\section*{Premises and sign conventions}

I take a magnetisation $\mathbf M$ with a scalar gyromagnetic ratio $\gamma$ that obeys the torque equation
\begin{equation}
\frac{d\mathbf M}{dt}=\gamma\,\mathbf M\times\mathbf B .
\label{eq:torque}
\end{equation}
Relaxation is left out, and $\mathbf M$ starts along the static field: $\mathbf M(0)=M_0\hat{\mathbf z}$. For an electron spin $\gamma<0$, so I write $\gamma=-|\gamma|$ and swap the factors of the cross product:
\begin{equation}
\frac{d\mathbf M}{dt}=|\gamma|\,\mathbf B\times\mathbf M .
\label{eq:electron}
\end{equation}
A vector obeying $d\mathbf M/dt=\boldsymbol\Omega\times\mathbf M$ turns with angular velocity $\boldsymbol\Omega$. In a static field $B_0\hat{\mathbf z}$, with $B_0>0$, the electron magnetisation therefore turns counterclockwise about $+\hat{\mathbf z}$ at the rate $|\gamma|B_0$.

I apply a circular field of constant amplitude $B_1>0$ that turns in this same sense at $\omega>0$:
\begin{equation}
\mathbf B(t)=B_1\left(\hat{\mathbf x}\cos\omega t+\hat{\mathbf y}\sin\omega t\right)+B_0\hat{\mathbf z}.
\label{eq:field}
\end{equation}
My abbreviations, all angular frequencies, are
\begin{equation}
\omega_0=|\gamma|B_0,\qquad \omega_1=|\gamma|B_1,\qquad \Delta=\omega_0-\omega .
\label{eq:defs}
\end{equation}
With this convention $\Delta$ is positive when the drive frequency lies below resonance.

\section*{Going to the rotating frame}

Inserting (\ref{eq:field}) into (\ref{eq:electron}) gives the laboratory components
\begin{align}
\dot M_x&=\omega_1 M_z\sin\omega t-\omega_0M_y,\nonumber\\
\dot M_y&=\omega_0M_x-\omega_1M_z\cos\omega t,\label{eq:lab}\\
\dot M_z&=\omega_1\left(M_y\cos\omega t-M_x\sin\omega t\right).\nonumber
\end{align}
To remove the explicit time dependence, I project $\mathbf M$ on axes that turn with the circular field. The component along $\mathbf B_1$ is $u$, and the component a quarter turn ahead of it is $v$:
\begin{equation}
u=M_x\cos\omega t+M_y\sin\omega t,\qquad
v=-M_x\sin\omega t+M_y\cos\omega t .
\label{eq:uv}
\end{equation}
Differentiating $u$, the derivatives of the trigonometric factors add up to $\omega v$. The rest follows from (\ref{eq:lab}):
\begin{align}
\dot u&=\omega v+\dot M_x\cos\omega t+\dot M_y\sin\omega t\nonumber\\
&=\omega v+\omega_0\left(M_x\sin\omega t-M_y\cos\omega t\right)
=-(\omega_0-\omega)v .
\end{align}
The two terms in $\omega_1M_z\sin\omega t\cos\omega t$ have cancelled. In the same way,
\begin{align}
\dot v&=-\omega u-\dot M_x\sin\omega t+\dot M_y\cos\omega t\nonumber\\
&=-\omega u+\omega_0u-\omega_1M_z\left(\sin^2\omega t+\cos^2\omega t\right).
\end{align}
The bracket in the last line of (\ref{eq:lab}) is $v$ itself. I therefore have
\begin{equation}
\dot u=-\Delta\,v,\qquad \dot v=\Delta\,u-\omega_1M_z,\qquad \dot M_z=\omega_1v .
\label{eq:rot}
\end{equation}
The coefficients are now constant. With $\mathbf m=(u,v,M_z)$ in the rotating axes, (\ref{eq:rot}) is the single vector equation
\begin{equation}
\frac{d\mathbf m}{dt}=\boldsymbol\Omega_{\rm eff}\times\mathbf m,\qquad
\boldsymbol\Omega_{\rm eff}=(\omega_1,0,\Delta),
\label{eq:vector}
\end{equation}
as writing out the three components of the cross product confirms. Dividing by $|\gamma|$ turns the angular velocity into the effective field
\begin{equation}
\mathbf B_{\rm eff}=\frac{\boldsymbol\Omega_{\rm eff}}{|\gamma|}
=\left(B_1,\;0,\;B_0-\frac{\omega}{|\gamma|}\right),
\label{eq:beff}
\end{equation}
and (\ref{eq:vector}) reads $d\mathbf m/dt=\gamma\,\mathbf m\times\mathbf B_{\rm eff}$. The torque equation has kept its form, with a static field in place of the turning one.

The length and direction of $\boldsymbol\Omega_{\rm eff}$ define
\begin{equation}
\omega_{\rm eff}=\sqrt{\Delta^2+\omega_1^2},\qquad
\sin\theta=\frac{\omega_1}{\omega_{\rm eff}},\qquad
\cos\theta=\frac{\Delta}{\omega_{\rm eff}},\qquad 0<\theta<\pi .
\label{eq:theta}
\end{equation}
For $\Delta\neq0$ this gives $\tan\theta=\omega_1/\Delta$. I keep the sine and cosine because together they also fix the quadrant: $\theta$ exceeds $\pi/2$ when $\Delta$ is negative, and equals $\pi/2$ on resonance.

\section*{Solving for the precession}

Let $\mathbf n=(\sin\theta,0,\cos\theta)$ be the unit vector along $\mathbf B_{\rm eff}$. Since $\mathbf n\cdot(\mathbf n\times\mathbf m)=0$, the projection $\mathbf n\cdot\mathbf m$ is conserved. Its initial value is $M_0\cos\theta$.

The remainder of the initial vector is perpendicular to $\mathbf n$:
\begin{equation}
M_0\left(\hat{\mathbf z}-\mathbf n\cos\theta\right)=M_0\sin\theta\;\mathbf e_1,\qquad
\mathbf e_1=(-\cos\theta,0,\sin\theta).
\end{equation}
I complete the triad with $\mathbf e_2=\mathbf n\times\mathbf e_1=(0,-1,0)$, for which $\mathbf n\times\mathbf e_2=-\mathbf e_1$. With the precession phase $\varphi=\omega_{\rm eff}t$, I claim
\begin{equation}
\mathbf m(t)=M_0\left[\mathbf n\cos\theta+\sin\theta\left(\mathbf e_1\cos\varphi+\mathbf e_2\sin\varphi\right)\right].
\label{eq:solution}
\end{equation}
To check it, I differentiate:
\begin{equation}
\frac{d\mathbf m}{dt}=M_0\,\omega_{\rm eff}\sin\theta\left(-\mathbf e_1\sin\varphi+\mathbf e_2\cos\varphi\right)
=\omega_{\rm eff}\,\mathbf n\times\mathbf m .
\end{equation}
The initial value is also correct, and a linear system with constant coefficients has one solution for a given initial value. So (\ref{eq:solution}) is the solution: $\mathbf m$ moves on a cone of half-angle $\theta$ or $\pi-\theta$, whichever is smaller, about the line of $\mathbf B_{\rm eff}$. On resonance the cone opens into a plane.

Reading off the components, I find
\begin{align}
u(t)&=M_0\sin\theta\cos\theta\,(1-\cos\omega_{\rm eff}t),\label{eq:u}\\
v(t)&=-M_0\sin\theta\,\sin\omega_{\rm eff}t,\label{eq:v}\\
M_z(t)&=M_0\left(\cos^2\theta+\sin^2\theta\cos\omega_{\rm eff}t\right).
\end{align}
Substituting $\cos\omega_{\rm eff}t=1-2\sin^2(\omega_{\rm eff}t/2)$ in the last line gives the nutation formula
\begin{equation}
\boxed{\,M_z(t)=M_0\left[1-2\,\frac{\omega_1^2}{\omega_{\rm eff}^2}\,\sin^2\frac{\omega_{\rm eff}t}{2}\right]\,}
\label{eq:rabi}
\end{equation}

For $\gamma>0$ the free precession is clockwise, so I let the circular field turn clockwise too. The same steps in axes turning with that field give $d\mathbf m/dt=-\boldsymbol\Omega_{\rm eff}\times\mathbf m$, which is (\ref{eq:vector}) with time reversed. Equation (\ref{eq:rabi}) is even in $t$ and holds unchanged; $v$ in (\ref{eq:v}) changes sign.

\section*{What the formula says about a pulse}

On resonance $\omega_{\rm eff}=\omega_1$ and (\ref{eq:rabi}) becomes $M_z=M_0\cos\omega_1t$. The shortest pulse that brings $M_z$ to zero has $\omega_1t_p=\pi/2$, so
\begin{equation}
B_1=\frac{\pi}{2|\gamma|t_p}.
\label{eq:b1}
\end{equation}
At its end (\ref{eq:u}) and (\ref{eq:v}) give $u=0$ and $v=-M_0$.

Off resonance the lowest value of $M_z$ is reached at $\omega_{\rm eff}t=\pi$:
\begin{equation}
M_{z,\min}=M_0\,\frac{\Delta^2-\omega_1^2}{\Delta^2+\omega_1^2}.
\label{eq:min}
\end{equation}
Hence $M_z$ can vanish if and only if $|\Delta|\le\omega_1$. Setting $M_z=0$ then requires $\cos\omega_{\rm eff}t=-\Delta^2/\omega_1^2$, and the first zero is at
\begin{equation}
t_0=\frac{1}{\omega_{\rm eff}}\arccos\left(-\frac{\Delta^2}{\omega_1^2}\right).
\end{equation}
For $|\Delta|>\omega_1$ the magnetisation stays in the upper hemisphere, however long the pulse lasts.

On resonance $M_z$ swings all the way to $-M_0$, at $|\Delta|=\omega_1$ it only just touches zero, and at $|\Delta|=2\omega_1$ it stays positive throughout. The curves show (\ref{eq:rabi}) for these three offsets at the same fixed $\omega_1$, plotted against $\omega_1t/2\pi$. As the offset grows, the oscillation becomes both shallower and faster.

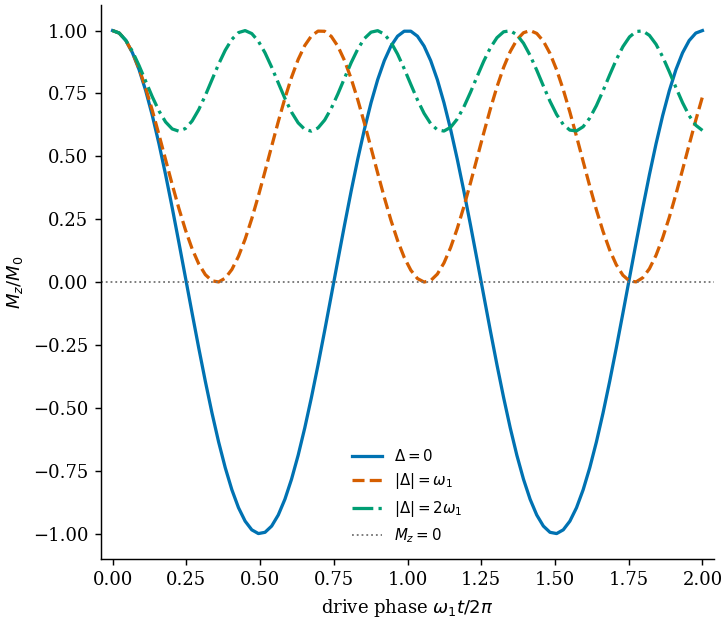

\section*{Numbers for a model phosphorus donor at X band}

I model the donor electron in silicon by an isotropic $g$ factor, assumed to be $g=2$, with $|\gamma|=g\mu_B/\hbar$. The phosphorus nucleus has spin 1/2. I assume that its projection on $\hat{\mathbf z}$ stays fixed during the pulse and that the hyperfine coupling just adds one of two longitudinal fields. The donors then form two groups, $a$ and $b$, each obeying (\ref{eq:torque}) with its own total longitudinal field. I assume a splitting of $120$ MHz between their resonance frequencies, with $b$ the lower one, and an equal initial magnetisation $M_0$ in each group.

The drive is at $\omega/2\pi=9.7$ GHz, resonant with group $a$. The total longitudinal field on that group is therefore
\begin{equation}
B_a=\frac{\omega}{|\gamma|}=346.5\ \mathrm{mT}.
\end{equation}
A rectangular $\pi/2$ pulse of $t_p=16$ ns requires, by (\ref{eq:b1}),
\begin{equation}
\frac{\omega_1}{2\pi}=\frac{1}{4t_p}=15.6\ \mathrm{MHz},\qquad
B_1=0.558\ \mathrm{mT}.
\end{equation}
Here $B_1$ is the amplitude of the circular field in (\ref{eq:field}). Group $a$ ends with $M_z=0$ and its full magnetisation transverse.

Group $b$ feels the same $\omega_1$ at the offset $\Delta_b/2\pi=-120$ MHz. From (\ref{eq:theta}),
\begin{equation}
\frac{\omega_{{\rm eff},b}}{2\pi}=121.0\ \mathrm{MHz},\qquad
\theta_b=172.6^\circ .
\end{equation}
Its effective field points close to $-\hat{\mathbf z}$, and during the pulse the magnetisation makes $1.94$ turns about it. Equations (\ref{eq:rabi}), (\ref{eq:u}) and (\ref{eq:v}) give at the end of the pulse
\begin{equation}
\frac{M_{z,b}(t_p)}{M_0}=0.9987,\qquad
\frac{\sqrt{u_b^2+v_b^2}}{M_0}=0.0514.
\end{equation}
Since $|\Delta_b|>\omega_1$, a longer pulse of the same amplitude cannot bring this group to the equator either: by (\ref{eq:min}) its $M_z/M_0$ never falls below $0.9667$. In this model the 16 ns pulse turns group $a$ through a right angle and leaves group $b$ with a transverse part of $5.14$ per cent of $M_0$.